# Ru on graphite: adatom supply from island counts

Island densities after different numbers of atomic layer deposition cycles determine two parameters: the density $n_0$ of mobile Ru adatoms supplied per pulse, and the density $N_0$ of nuclei present before the first cycle.

## Data

These values are made for the exercise. Each has an independent standard error of 3 %.

| Cycles $k$ | Island density $N_k$ (cm⁻²) |
|---|---|
| 10 | 7.3 × 10¹⁰ |
| 30 | 1.09 × 10¹¹ |
| 60 | 1.47 × 10¹¹ |

## One cycle

Assume that each pulse instantly supplies the same $n_0$, and that all adatoms are consumed before the next pulse, without desorption. Dimers and larger islands are stable, immobile and pointlike, and do not coalesce. Initial nuclei count as islands. With equal, constant capture numbers $\sigma$ and diffusion coefficient $D$, the mean-field densities $n$ of adatoms and $N$ of islands obey

$$\dot N=\sigma Dn^2,\qquad \dot n=-2\sigma Dn^2-\sigma DnN.$$

For $u=n+N$ these give $dN/du=N/u-1$, so $N/u+\ln u$ is conserved between pulses. A cycle starts at $N=N_k$, $u=N_k+n_0$ and ends at $u=N=N_{k+1}$. Hence

$$N_{k+1}=(N_k+n_0)\exp\left(-\frac{n_0}{N_k+n_0}\right).\tag{1}$$

The product $\sigma D$ has cancelled, so the counts cannot determine it.

## Many cycles

Because $e^{-x}>1-x$ for $x>0$, this map increases $N_k$ and has no fixed point. Once $N_k\gg n_0$,

$$N_{k+1}-N_k=\frac{n_0^2}{2N_k}-\frac{2n_0^3}{3N_k^2}+\frac{7n_0^4}{8N_k^3}+\dots$$

The shifted density $M_k=N_k+4n_0/3$ therefore obeys

$$M_{k+1}^2-M_k^2=n_0^2\left[1+\frac{2n_0^2}{9N_k^2}+\dots\right].$$

Thus $N_k/(n_0\sqrt k)\to1$, the square-root rise. Summing the leading term gives

$$M_k^2\simeq M_0^2+kn_0^2.\tag{2}$$

## Inversion

Let $p$ and $q$ be the first and last tabulated cycle numbers, $m=q-p$ and $\Delta=N_q-N_p$. Equation (2) gives $M_q^2-M_p^2=mn_0^2$, a quadratic in $n_0$. Its positive root yields

$$n_0=\frac{4\Delta/3+Q}{m},\qquad Q=\sqrt{\frac{16\Delta^2}{9}+m\left(N_q^2-N_p^2\right)},$$

$$N_0=\sqrt{M_p^2-pn_0^2}-\frac{4n_0}{3}.$$

The data give $n_0$ = 2.01 × 10¹⁰ cm⁻² and $N_0$ = 5.0 × 10¹⁰ cm⁻². With the graphite lattice constant $a$ = 2.461 Å (compiled value, Wikipedia), each pulse supplies $\sqrt3a^2n_0/2$ = 1.1 × 10⁻⁵ adatoms per surface unit cell.

For the unused middle row, equation (2) predicts 1.08 × 10¹¹ cm⁻², within one standard error of the count. Iterating the full map (1) from the inferred parameters misses the first and last counts by at most 0.33 %, which is less than a fifth of their standard error.

The cycle number $k$ is varied in the figure, which shows the island density at fixed $n_0$ = 2.01 × 10¹⁰ cm⁻² and $N_0$ = 5.0 × 10¹⁰ cm⁻². Equation (2) passes through the first and last counts by construction, and it also stays close to the middle count and to selected iterates of the full map (1). Without the shift $4n_0/3$, the same parameters give $\sqrt{N_0^2+kn_0^2}$, which rises too fast and lies above all three counts.

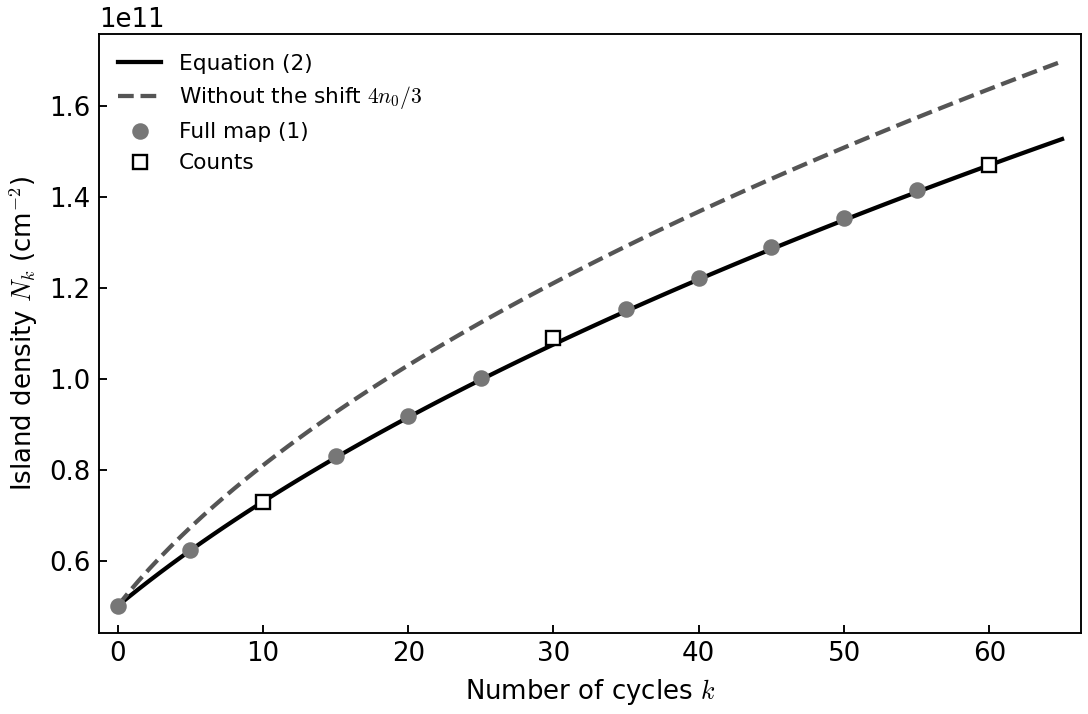

## Error propagation

Differentiating $M_q^2-M_p^2=mn_0^2$ and $M_0^2=M_p^2-pn_0^2$, with $\delta M_k=\delta N_k+4\,\delta n_0/3$, gives to first order

$$\delta n_0=\frac{M_q\,\delta N_q-M_p\,\delta N_p}{Q},$$

$$\delta N_0=\frac{M_p}{M_0}\,\delta N_p+\left(\frac{4M_p/3-pn_0}{M_0}-\frac43\right)\delta n_0.$$

Substituting the first into the second and dividing by each parameter $\theta$ gives the sensitivities $s_k=\partial\ln\theta/\partial\ln N_k$. Independent errors add in quadrature, so the relative error of $\theta$ is $\sqrt{s_p^2+s_q^2}$ times that of one count.

| $\theta$ | $s_p$ | $s_q$ | Standard error (%) |
|---|---|---|---|
| $n_0$ | -0.40 | 1.40 | 4.4 |
| $N_0$ | 2.25 | -1.25 | 7.7 |

The normalised scalar product of the two sensitivity vectors is the correlation coefficient of the estimates, -0.71. Each vector's components sum to one, so a calibration error common to all counts passes into both parameters as the same relative error.

Omitting the shift $4n_0/3$ would give $n_0=\sqrt{(N_q^2-N_p^2)/m}$ = 1.80 × 10¹⁰ cm⁻², too low by 10 %, more than twice the standard error of $n_0$.